Ionisation coefficients and breakdown voltage of a GaN photodiode from its two gains

1. The problem

A GaN photodiode with separate absorption and multiplication has these layers along the c axis, in order of increasing x: a p contact, an undoped multiplication layer from x = 0 to x = W, a sheet of donors, an undoped absorber of thickness D, and an n contact. Under a reverse bias V, counted positive, electrons drift along +x and holes along −x. Light absorbed in the p contact injects electrons into the multiplication layer at x = 0. Light absorbed in the absorber injects holes at x = W. The gains M_n and M_p are the steady photocurrents in these two cases, each divided by the primary photocurrent that would flow without ionisation.

The structure has W = 200 nm, D = 400 nm and a donor sheet density N_s = 1.2 × 10¹³ cm⁻². The built-in voltage is assumed to be V_bi = 3 V. The static relative permittivity along c is ε_r = 10.4 (compiled value, Ioffe Institute). The structure and the readings below are made for the exercise, so what is inferred from them belongs to this model diode and not to GaN as a material. Each gain has an independent relative standard uncertainty σ = 1 %.

Reading | V (V) | M_n | M_p
1 | 75 | 1.23 | 2.31
2 | 85 | 1.55 | 3.51
3 | 95 | 2.72 | 7.80

Find the ionisation coefficients α of electrons and β of holes, the parameters of their field dependence, the breakdown voltage, and the uncertainties of all of these. Use readings 1 and 3 for the parameters and keep reading 2 as a check.

The model has five premises.

(a) Ionisation is local. Over a path dx an electron creates on average α dx pairs and a hole β dx pairs, where α and β are finite and are set by the field at that place.

(b) Carriers neither recombine nor become trapped in the depleted layers, their space charge is omitted, and the temperature is fixed.

(c) Ionisation is confined to the multiplication layer, and each illumination injects one type of carrier into it.

(d) The donor sheet is fully ionised and has zero thickness, and the contacts have zero depletion width. The polarisation is the same in all layers and so leaves no bound charge at their interfaces.

(e) The coefficients depend on the field magnitude F through Chynoweth's law, with four unknown parameters:

α = a_n exp(−b_n/F),  β = a_p exp(−b_p/F).  (1)

2. From bias to field

By Gauss's law the field is uniform in each undoped layer and drops across the donor sheet by F_s = qN_s/(ε_r ε_0) = 2.09 MV/cm, where q is the elementary charge and ε_0 the vacuum permittivity. With F in the multiplication layer and F − F_s in the absorber, the potential drops add up to V + V_bi = FW + (F − F_s)D. Hence

F = (V + V_0)/(W + D),  V_0 = V_bi + F_s D = 86.5 V.  (2)

This requires F > F_s, or V > F_s W − V_bi = 38.8 V, which all three readings satisfy.

3. The multiplication integrals

In this section α and β may vary with x. Let M(x) be the mean total number of pairs that result from one pair placed at x, that pair included. Its electron travels from x to W and its hole from x to 0. Every pair that either of them creates at x′ grows in turn to M(x′) pairs, so

M(x) = 1 + ∫[x,W] α M dx′ + ∫[0,x] β M dx′,  (3)

where ∫[a,b] denotes the integral from a to b. Each pair sends one charge q through the external circuit. An electron injected at x = 0 acts like a pair placed there, whose hole leaves at once, and the same holds for a hole injected at x = W. Therefore M_n = M(0) and M_p = M(W).

Differentiating (3) gives dM/dx = −(α − β)M, with the solution

M(x) = M_n exp(−φ(x)),  φ(x) = ∫[0,x] (α − β) dx′.  (4)

Put x = 0 in (3), insert (4) and divide by M_n:

1 − 1/M_n = I_n,  I_n = ∫[0,W] α exp(−φ(x)) dx.  (5)

Put x = W in (4):

M_n/M_p = exp(φ(W)) = exp(∫[0,W] (α − β) dx).  (6)

Finally put x = W in (3), write M(x) = M_p exp(φ(W) − φ(x)) and divide by M_p:

1 − 1/M_p = I_p,  I_p = ∫[0,W] β exp(φ(W) − φ(x)) dx.  (7)

A gain is finite and positive while its integral is below 1, and it diverges as the integral reaches 1. Equations (5) to (7) tie the two integrals together:

1 − I_p = exp(φ(W)) (1 − I_n).  (8)

Since α and β are finite, the exponential is finite and nonzero. Thus I_n = 1 and I_p = 1 are one and the same condition, and both gains diverge at the same breakdown voltage V_b, however unequal the coefficients are.

A straight line in V through 1/M_n at readings 2 and 3 reaches zero at 108.2 V, and the line through 1/M_p does so at 103.2 V. By (8) the underlying curves share their zero, so the gap of 5.1 V is produced by the straight lines. We shall instead extrapolate the coefficients by the law (1) of premise (e), which keeps (8) intact.

4. Inverting the gains

In the uniform field of the multiplication layer, define the pure numbers A = αW and B = βW. Equations (5) and (6) become

1 − 1/M_n = A [1 − exp(−(A − B))]/(A − B),  A − B = ln(M_n/M_p).  (9)

Introduce the logarithmic mean of two positive numbers,

Λ(u, v) = ∫[0,1] u^s v^(1−s) ds = (u − v)/ln(u/v).

The integral form shows that Λ increases with each argument and that Λ(u, u) = u. In the first part of (9), replace the exponential by M_p/M_n and the denominator by ln(M_n/M_p). Solving for A, and then obtaining B from the second part, gives

A = (M_n − 1)/Λ(M_n, M_p),  B = (M_p − 1)/Λ(M_n, M_p).  (10)

Two gains at one bias thus fix both coefficients at one field, without use of the law (1). Equations (2) and (10) turn the readings into the following values.

Reading | F (MV/cm) | A | B | α (cm⁻¹) | β (cm⁻¹)
1 | 2.692 | 0.134 | 0.764 | 6710 | 3.82 × 10⁴
2 | 2.859 | 0.229 | 1.05 | 1.15 × 10⁴ | 5.23 × 10⁴
3 | 3.025 | 0.357 | 1.41 | 1.78 × 10⁴ | 7.05 × 10⁴

In this model diode β exceeds α at all three fields. By (6), that is why the holes from the absorber have the larger gain.

For breakdown, put 1/M_n = 0 in (9). For A ≠ B this gives A exp(−(A − B)) = B, or ln(A/B) = A − B. For A = B, equation (5) reduces to I_n = A, and the condition is A = 1. Both cases read

Λ(A, B) = 1.  (11)

The condition is symmetric in electrons and holes, as (8) requires.

5. The parameters and the breakdown voltage

By (1), ln A and ln B are linear in 1/F. Let subscripts 1, 2 and 3 label the readings. Define Δ = 1/F_1 − 1/F_3 and the coordinate t = (1/F_1 − 1/F)/Δ, which is 0 at reading 1 and 1 at reading 3. Then

ln A = (1 − t) ln A_1 + t ln A_3,  ln B = (1 − t) ln B_1 + t ln B_3.  (12)

Comparison with (1) gives the four parameters:

b_n = ln(A_3/A_1)/Δ = 23.9 MV/cm,
b_p = ln(B_3/B_1)/Δ = 15.0 MV/cm,
a_n = (A_1/W) exp(b_n/F_1) = 4.8 × 10⁷ cm⁻¹,
a_p = (B_1/W) exp(b_p/F_1) = 9.9 × 10⁶ cm⁻¹.

Both A and B rise with t, so Λ(A, B) rises too and (11) has a single root. Solving numerically gives t_b = 1.352, where A_b = 0.503 and B_b = 1.75; the subscript b marks breakdown. The four gains of readings 1 and 3 suffice to fix this root. The definition of t and equation (2) convert it to a voltage:

1/(V_b + V_0) = (1 − t_b)/(V_1 + V_0) + t_b/(V_3 + V_0).  (13)

The result is V_b = 103.27 V, at a field F_b = 3.16 MV/cm. As both gains diverge, their ratio M_p/M_n tends to exp(B_b − A_b) = B_b/A_b = 3.48.

At breakdown the absorber field is F_b − F_s = 1.08 MV/cm. There the fitted law gives (α + β)D = 3.6 × 10⁻⁴, less than one ionisation per thousand crossings of the absorber, which is consistent with premise (c).

The reciprocal gains 1/M_n and 1/M_p that follow from (2), (9) and the law (1) fitted to readings 1 and 3 are plotted against the bias, together with all three readings. The two curves reach zero together at V_b = 103.27 V, and their negative values beyond it describe no steady state. The straight line through 1/M_n at readings 2 and 3 misses the downward bend of that curve and reaches zero only at 108.2 V.

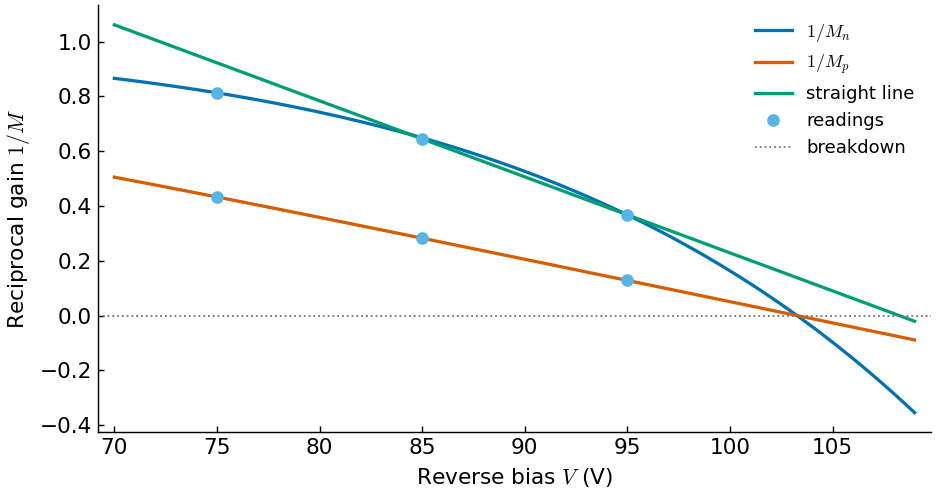

6. How errors in the gains carry through

We work to first order, with the structure held fixed for now. Differentiating the logarithmic mean gives

d ln Λ = θ d ln u + (1 − θ) d ln v,  θ(u, v) = u/(u − v) − 1/ln(u/v).  (14)

Let e_n = δM_n/M_n and e_p = δM_p/M_p be the relative errors of one reading. Write g_n = 1/(M_n − 1) and g_p = 1/(M_p − 1), and evaluate θ at (M_n, M_p). Since δ ln(M_n − 1) = (1 + g_n)e_n, and likewise for holes, equation (10) yields

δ ln A = (g_n + 1 − θ) e_n − (1 − θ) e_p,
δ ln B = −θ e_n + (g_p + θ) e_p.  (15)

Independent errors add in quadrature. The relative standard uncertainties of α and β are therefore

σ_A = σ √[(g_n + 1 − θ)² + (1 − θ)²],  σ_B = σ √[θ² + (g_p + θ)²].

Reading | θ | σ_A (%) | σ_B (%)
1 | 0.448 | 4.9 | 1.3
2 | 0.433 | 2.5 | 0.9
3 | 0.414 | 1.3 | 0.7

The factor g_n grows without bound as M_n approaches 1. This makes α at reading 1 the least certain of the six coefficients.

The slope b_n has the uncertainty √(σ_A1² + σ_A3²)/Δ = 1.2 MV/cm. The same formula with B gives 0.4 MV/cm for b_p. By (12), the fitted ln A at any t has the uncertainty

σ_fit(t) = √[(1 − t)² σ_A1² + t² σ_A3²],

and likewise for ln B. The prefactors are the coefficients at 1/F = 0, which lies at t = F_3/(F_3 − F_1) = 9.08. This long extrapolation leaves a_n uncertain by a factor exp(σ_fit) = 1.52, and a_p by a factor 1.13.

Reading 2 lies at t = 0.529 and did not enter the fit. Its ln A differs from (12) by 0.019, against a combined uncertainty √(σ_A2² + σ_fit²) = 0.034. For ln B the difference is -0.010, against 0.012. Both differences are within one standard uncertainty, so reading 2 is consistent with the law (1).

For the breakdown voltage, the errors of A and B must be carried together, because (15) draws both from the same e_n and e_p. Condition (11) has to hold after the perturbation as well. With θ_b = θ(A_b, B_b) = 0.399, equation (14) then requires

θ_b δ ln A_b + (1 − θ_b) δ ln B_b = 0.

The change of ln A_b consists of the shift of the fitted line and the movement along it:

δ ln A_b = w_1 δ ln A_1 + w_3 δ ln A_3 + b_n δF_b/F_b²,

with w_1 = 1 − t_b and w_3 = t_b. The same holds for B with b_p. Solve for δF_b, use δV_b = (W + D) δF_b and insert (15):

δV_b = −K Σ w_i {[θ_b g_n + θ_b − θ] e_n + [(1 − θ_b) g_p + θ − θ_b] e_p}_i,  (16)

K = (W + D) F_b²/[θ_b b_n + (1 − θ_b) b_p] = 32.4 V.

The sum runs over i = 1 and 3, and the braces are evaluated at reading i. A gain that is too high by 1 % moves the inferred V_b as follows.

Gain | Shift of V_b (V)
M_n at reading 1 | 0.192
M_p at reading 1 | 0.058
M_n at reading 3 | -0.095
M_p at reading 3 | -0.045

The quadrature sum is 0.23 V, and its largest term comes from the electron gain at reading 1. An error in the primary electron photocurrent is shared by both electron gains, so for such an error their entries add with their signs. If it makes both gains too high by 1 %, V_b moves by 0.10 V.

7. How errors in the structure carry through

The values of A, B and t_b come from the gains, so they are unaffected by the thickness and donor density used in the analysis.

An error δW rescales all fields in (2) by one common factor and leaves b/F unchanged. For either carrier, then,

δb/b = −δW/(W + D),  δa/a = −δW/W.

Taking W too large by 5 % changes both slopes by -1.7 % and both prefactors by -5.0 %. The inferred V_b stays the same, because (13) does not contain W.

An error δN_s changes V_0 by δV_0 = F_s D δN_s/N_s and adds δF = δV_0/(W + D) to every field. Each slope is proportional to 1/Δ = F_1 F_3/(F_3 − F_1), so

δb/b = (1/F_1 + 1/F_3) δF.

To find the effect on V_b, put r_1 = F_b/F_1 and r_3 = F_b/F_3. Differentiating (13) gives dV_b/dV_0 = (1 − t_b)r_1² + t_b r_3² − 1. Equation (13) itself states that (1 − t_b)r_1 + t_b r_3 = 1. Replacing the final 1 of the derivative by the square of this sum leaves

δV_b = t_b (1 − t_b)(r_1 − r_3)² δV_0.

Taking N_s too large by 5 % raises both slopes by 4.9 % and moves V_b by -0.033 V. For b_p this exceeds the uncertainty due to the gains, while for V_b it is smaller than that uncertainty.

Under premises (a) to (e), with the law (1) holding from F_1 up to F_b and with gain errors carried to first order, the model diode breaks down at V_b = 103.27 ± 0.23 V for electron injection and hole injection alike.